\section*{The Pachucki--Komasa non-adiabatic radial equation}

\subsection*{Statement}

Units with $\hbar=1$ are used. A homonuclear diatomic molecule has the internuclear vector $\mathbf R=R\,\mathbf n$ and the nuclear reduced mass $\mu$. With the centre of mass removed and the electrons referred to the midpoint of the nuclei, its Hamiltonian is
\begin{equation}
H=H_{\rm el}(\mathbf R)+H_{\rm n},\qquad H_{\rm n}=-\frac{\nabla^2}{2\mu}+H_{\rm mp}.
\end{equation}
Here $\nabla$ acts on $\mathbf R$ at fixed electronic coordinates in space-fixed axes, and $H_{\rm el}$ is independent of $\mu$. The mass-polarization term $H_{\rm mp}$ is of order $1/\mu$, is rotationally invariant and acts on the electrons alone.

Let $\phi$ be a real, normalized, non-degenerate $\Sigma^+$ eigenfunction of $H_{\rm el}$, whose energy $\mathcal E(R)$ is separated from the rest of the electronic spectrum by a gap. Brackets denote integration over the electrons, and
\begin{equation}
Q=1-|\phi\rangle\langle\phi|,\qquad G=Q\,(\mathcal E-H_{\rm el})^{-1}Q .
\end{equation}
Consider levels of fixed vibrational and rotational quantum numbers $v$ and $J$ in a minimum of $\mathcal E$ with non-zero curvature. Through order $\mu^{-2}$ of the formal expansion for large $\mu$, their energies $E$ are the eigenvalues of
\begin{equation}\label{eq:radial}
\left[-\frac1{R^2}\frac{d}{dR}\frac{R^2}{2\mu_\parallel}\frac{d}{dR}
+\frac{J(J+1)}{2\mu_\perp R^2}+\mathcal E+\mathcal E_{\rm a}+\delta\mathcal E_{\rm na}\right]\chi=E\chi .
\end{equation}
The vibrational and rotational masses are functions of $R$, given by
\begin{equation}\label{eq:masses}
\begin{aligned}
\frac1{2\mu_\parallel}&=\frac1{2\mu}+\mathcal W_\parallel, &
\mathcal W_\parallel&=\frac1{\mu^2}\langle\partial_R\phi|G|\partial_R\phi\rangle,\\
\frac1{2\mu_\perp}&=\frac1{2\mu}+\mathcal W_\perp, &
\mathcal W_\perp&=\frac1{2\mu^2}\sum_{ij}(\delta_{ij}-n_in_j)\langle\partial_i\phi|G|\partial_j\phi\rangle,
\end{aligned}
\end{equation}
where $\partial_R=\mathbf n\cdot\nabla$ and $i,j$ label Cartesian components. The adiabatic and non-adiabatic potentials are
\begin{equation}\label{eq:pot}
\mathcal E_{\rm a}=\langle\phi|H_{\rm n}\phi\rangle,\qquad
\delta\mathcal E_{\rm na}=\mathcal U+\left(\frac2R+\frac d{dR}\right)(\mathcal V+\mathcal V_3),
\end{equation}
with
\begin{equation}\label{eq:uv}
\begin{aligned}
\mathcal U&=\langle H_{\rm n}\phi|G|H_{\rm n}\phi\rangle,\qquad
\mathcal V=\frac1\mu\langle\partial_R\phi|G|H_{\rm n}\phi\rangle,\\
\mathcal V_3&=\frac{\mathcal E'}{2\mu^2}\langle\partial_R\phi|G^2|\partial_R\phi\rangle .
\end{aligned}
\end{equation}
A prime denotes $d/dR$. Second-order non-adiabatic perturbation theory, the expansion in $H_{\rm n}$, gives Eq.~\eqref{eq:radial} without $\mathcal V_3$. That term arises in third order but contributes to the energy at order $\mu^{-2}$. For an electronic ground state $G$ is negative semidefinite, so neither inverse mass exceeds $1/\mu$.

\subsection*{Derivation}

Write the wave function as $\phi F$ plus a part in the range of $Q$, with $F=\chi(R)Y_{JM}(\mathbf n)$ and $\chi$ real. Since $\langle\phi|\nabla\phi\rangle=0$, the projection of $H\phi F$ on $\phi$ is $(H_0+\mathcal E_{\rm a})F$, where $H_0=-\nabla^2/2\mu+\mathcal E$. The orthogonal projection is
\begin{equation}\label{eq:psi}
\psi=QH\phi F=Q\left[(H_{\rm n}\phi)F-\frac1\mu\nabla\phi\cdot\nabla F\right].
\end{equation}
Eliminating the orthogonal part of the wave function adds $\int d^3R\,\langle\psi|(E-QHQ)^{-1}|\psi\rangle$ to the energy functional of $F$. On the range of $Q$,
\begin{equation}\label{eq:res}
(E-QHQ)^{-1}=G+G\,(H_{\rm n}+\mathcal E-E)\,G+\dots
\end{equation}

By axial symmetry the vector $\langle\nabla\phi|G|H_{\rm n}\phi\rangle$ lies along $\mathbf n$, and the tensor $\langle\partial_i\phi|G|\partial_j\phi\rangle$ has one longitudinal and two equal transverse eigenvalues. The factor $1/2$ in $\mathcal W_\perp$ averages the latter two. After the angular integration, the first term of Eq.~\eqref{eq:res} contributes
\begin{equation}\label{eq:second}
\int_0^\infty\left[\mathcal W_\parallel\chi'^2+\mathcal W_\perp\frac{J(J+1)}{R^2}\chi^2
+\mathcal U\chi^2-\mathcal V\,(\chi^2)'\right]R^2\,dR .
\end{equation}
For a bound state, integration by parts replaces $-\mathcal V(\chi^2)'$ by $\chi^2(2\mathcal V/R+\mathcal V')$. Variation with respect to $\chi$ then gives Eq.~\eqref{eq:radial} without $\mathcal V_3$.

The vibrational function has a width of order $\mu^{-1/4}$. Each derivative of $F$ therefore counts at most as $\mu^{1/4}$, while $\mathcal E'$ counts as $\mu^{-1/4}$ and $H_0-E$ as $\mu^{-1/2}$. In the leading part of the second term of Eq.~\eqref{eq:res}, $\psi$ is replaced by its gradient term and $H_{\rm n}$ differentiates $F$ alone. The gradient of the leading-order equation $(H_0-E)F=0$ is $(H_0-E)\nabla F=-\mathcal E'\,\mathbf n F$, so this part equals
\begin{equation}
-\frac1{\mu^2}\int_0^\infty\mathcal E'\langle\partial_R\phi|G^2|\partial_R\phi\rangle\,\chi\chi'R^2\,dR
=-\int_0^\infty\mathcal V_3\,(\chi^2)'R^2\,dR .
\end{equation}
It is of order $\mu^{-2}$ and adds $\mathcal V_3$ to $\mathcal V$ in Eq.~\eqref{eq:second}. The remaining parts carry at least one further factor $\mu^{-1/4}$, and each later term of Eq.~\eqref{eq:res} carries a further $\mu^{-1/2}$. This establishes the statement.

\subsection*{A two-oscillator model in closed form}

Take two model atoms, each with a nucleus of mass $m_p$ and an electron of mass $m_e$ tied to it by a spring of constant $m_e\Omega^2$. The electrons are treated as distinguishable, and the nuclei are joined by a spring of constant $K$. The centre of the nuclei and the centre of the electrons separate from the relative motion, with an energy independent of $K$. The internuclear vector $\mathbf R$ and the interelectronic vector $\mathbf r$ are governed by
\begin{equation}\label{eq:model}
H=-\frac{\nabla^2}{2\mu}+\frac12KR^2-\frac{\nabla_r^2}{2m}+\frac12m\Omega^2(\mathbf r-\mathbf R)^2 ,
\end{equation}
where $\mu=m_p/2$ and $m=m_e/2$. The first term is $H_{\rm n}$ and the rest is $H_{\rm el}$. Define $\epsilon=m/\mu$ and $\omega=\sqrt{K/\mu}$, and assume $\epsilon<1$ and $\omega<\Omega$. Expansions are taken at fixed $m$, $\Omega$ and $K$, so that $\epsilon\propto\mu^{-1}$ and $\omega\propto\mu^{-1/2}$.

Each Cartesian direction has the mass-weighted force-constant matrix
\begin{equation}
\begin{pmatrix}\omega^2+\epsilon\Omega^2&-\sqrt\epsilon\,\Omega^2\\-\sqrt\epsilon\,\Omega^2&\Omega^2\end{pmatrix}.
\end{equation}
Its determinant and trace give $\Omega_+\Omega_-=\omega\Omega$ and $\Omega_+^2+\Omega_-^2=\omega^2+(1+\epsilon)\Omega^2$ for the normal frequencies. Hence
\begin{equation}\label{eq:freq}
\Omega_\pm=\frac12\left[\sqrt{(\Omega+\omega)^2+\epsilon\Omega^2}\pm\sqrt{(\Omega-\omega)^2+\epsilon\Omega^2}\right].
\end{equation}
Both normal modes are isotropic three-dimensional oscillators. With the fast mode in its ground state, the slow mode carries the angular momentum $J$, and the levels are
\begin{equation}\label{eq:closed}
E_{vJ}=\tfrac32\Omega_++N\Omega_-,\qquad N=2v+J+\tfrac32 .
\end{equation}

\subsection*{The radial equation of the model}

The electronic ground state is a Gaussian centred at $\mathbf r=\mathbf R$, with $\mathcal E=\frac32\Omega+\frac12KR^2$. Let $|1_i\rangle$ and $|2_i\rangle$ be the states with one and two electronic quanta along the axis $i$; on them $G$ equals $-1/\Omega$ and $-1/(2\Omega)$. Differentiating the Gaussian gives
\begin{equation}
\partial_i\phi=\sqrt{\frac{m\Omega}2}\,|1_i\rangle,\qquad
H_{\rm n}\phi=\frac{\epsilon\Omega}4\Big(3\phi-\sqrt2\sum_i|2_i\rangle\Big).
\end{equation}
Equations \eqref{eq:masses}--\eqref{eq:uv} then yield
\begin{equation}
\begin{aligned}
\mathcal W_\parallel=\mathcal W_\perp&=-\frac\epsilon{2\mu}, &
\mathcal E_{\rm a}&=\tfrac34\epsilon\Omega, &
\mathcal U&=-\tfrac3{16}\epsilon^2\Omega,\\
\mathcal V&=0, &
\mathcal V_3&=\frac{\epsilon\omega^2R}{4\Omega}.
\end{aligned}
\end{equation}
Both masses equal $\mu/(1-\epsilon)=\mu+m+O(\mu^{-1})$. To this order they are the reduced mass of the two whole atoms, $(m_p+m_e)/2$.

Equation \eqref{eq:radial} is now the radial equation of an isotropic oscillator of frequency $\omega\sqrt{1-\epsilon}$, with the eigenvalues
\begin{equation}\label{eq:napt}
E^{\rm rad}_{vJ}=\tfrac32\Omega+\tfrac34\epsilon\Omega-\tfrac3{16}\epsilon^2\Omega
+\frac{3\epsilon\omega^2}{4\Omega}+N\omega\sqrt{1-\epsilon}.
\end{equation}
The fourth term comes from $\mathcal V_3$. For comparison, Eq.~\eqref{eq:freq} expands as
\begin{equation}
\begin{aligned}
\Omega_+&=\Omega\left[1+\frac\epsilon2-\frac{\epsilon^2}8+\frac{\epsilon\omega^2}{2\Omega^2}+O(\mu^{-3})\right],\\
\Omega_-&=\omega\left[1-\frac\epsilon2+\frac{3\epsilon^2}8-\frac{\epsilon\omega^2}{2\Omega^2}+O(\mu^{-3})\right].
\end{aligned}
\end{equation}
The three corrections to $\frac32\Omega_+$ are, in order, the contributions of $\mathcal E_{\rm a}$, $\mathcal U$ and $\mathcal V_3$. The first correction to $N\Omega_-$, of order $\mu^{-3/2}$, is that of the two masses. Subtraction leaves
\begin{equation}
E_{vJ}-E^{\rm rad}_{vJ}=\frac{N\epsilon\omega}2\left(\epsilon-\frac{\omega^2}{\Omega^2}\right)+O(\mu^{-3}),
\end{equation}
which is of order $\mu^{-5/2}$. The radial equation thus reproduces the model's levels through order $\mu^{-2}$, as stated.

\subsection*{Numbers and dissociation energy}

Energies are quoted as wavenumbers. The nuclei have the proton mass, as in H$_2$, so that $1/\epsilon=1836.15$. The values $\Omega=100000$~cm$^{-1}$ and $\omega=4400$~cm$^{-1}$ are assumed, and the results belong to the model. The table gives the shifts, in cm$^{-1}$, from the adiabatic levels $\frac32\Omega+\frac34\epsilon\Omega+N\omega$. Including $\mathcal V_3$ reduces the error in each row.

Compared with the closed form, Eq.~\eqref{eq:closed}, the adiabatic level $v=J=0$ has an error that falls as $\mu^{-3/2}$, while that of the radial equation falls as $\mu^{-2}$ without $\mathcal V_3$ and as $\mu^{-5/2}$ with it. The figure shows the magnitudes of these errors against $\mu/\mu_0$, where $\mu_0$ is the reduced mass of two protons. The parameters $m$, $\Omega=100000$~cm$^{-1}$ and $K$ are held fixed, with $\omega=4400$~cm$^{-1}$ at $\mu=\mu_0$.

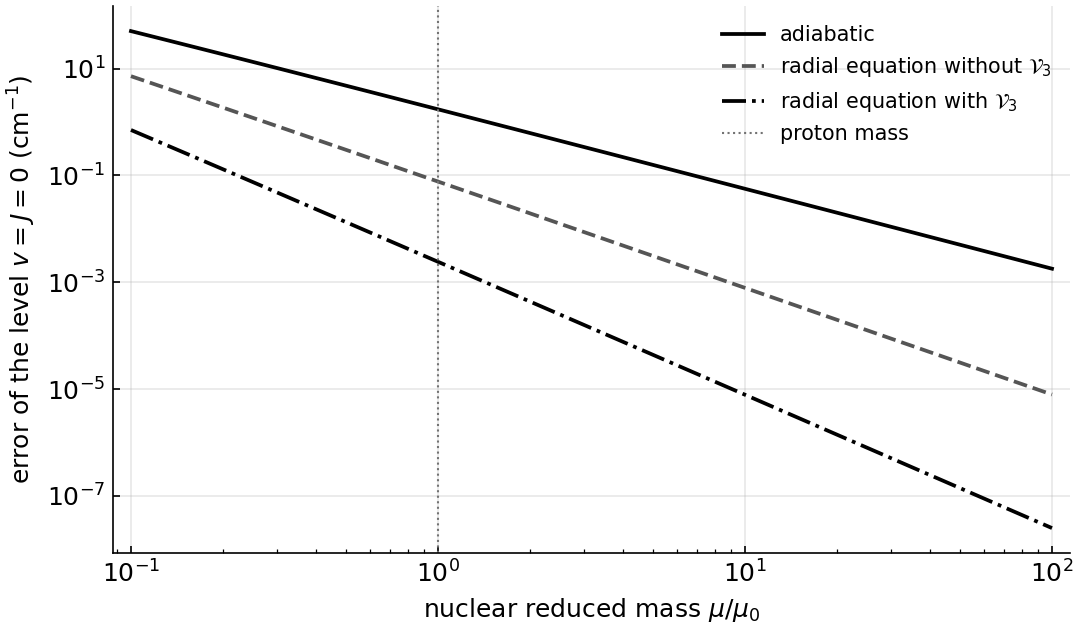

\begin{center}
\begin{tabular}{ccccc}
\hline
$v$ & $J$ & Eq.~\eqref{eq:napt} without $\mathcal V_3$ & Eq.~\eqref{eq:napt} & Closed form, Eq.~\eqref{eq:closed}\\
\hline
0 & 0 & $-1.8030$ & $-1.7240$ & $-1.7264$\\
0 & 1 & $-3.0014$ & $-2.9223$ & $-2.9264$\\
1 & 0 & $-4.1997$ & $-4.1206$ & $-4.1264$\\
\hline
\end{tabular}
\end{center}

For a bond with a single vibrational mode, keep one Cartesian component of Eq.~\eqref{eq:model}, with the nuclear coordinate $X$ on the whole line and the bond potential $-D+\frac12K(X-X_e)^2$. Shifting the nuclear and electronic coordinates by $X_e$ removes $X_e$. The ground-state energy is then $-D+\frac12(\Omega_++\Omega_-)$, that is, $-D$ plus one third of $E_{00}$.

Define the dissociation threshold by the atoms at rest without the bond, $K=D=0$; its energy is $\frac12\Omega\sqrt{1+\epsilon}$. The constants $\mathcal E_{\rm a}$ and $\mathcal U$ are the same for the molecule and the atoms, and cancel in the dissociation energy. The adiabatic dissociation energy is therefore $D-\omega/2$, and the non-adiabatic part in closed form is
\begin{equation}
\delta D_0=\frac12\left[\omega+\Omega\sqrt{1+\epsilon}-\sqrt{(\Omega+\omega)^2+\epsilon\Omega^2}\right]
=0.5736\ \mathrm{cm}^{-1}.
\end{equation}
One third of Eq.~\eqref{eq:napt} at $v=J=0$ gives instead
\begin{equation}
\delta D_0^{\rm rad}=\frac\omega2\left(1-\sqrt{1-\epsilon}\right)-\frac{\epsilon\omega^2}{4\Omega}
=0.5728\ \mathrm{cm}^{-1}.
\end{equation}
The increased vibrational mass lowers the zero-point energy and raises the dissociation energy by $0.5992$~cm$^{-1}$, and $\mathcal V_3$ takes back $0.0264$~cm$^{-1}$.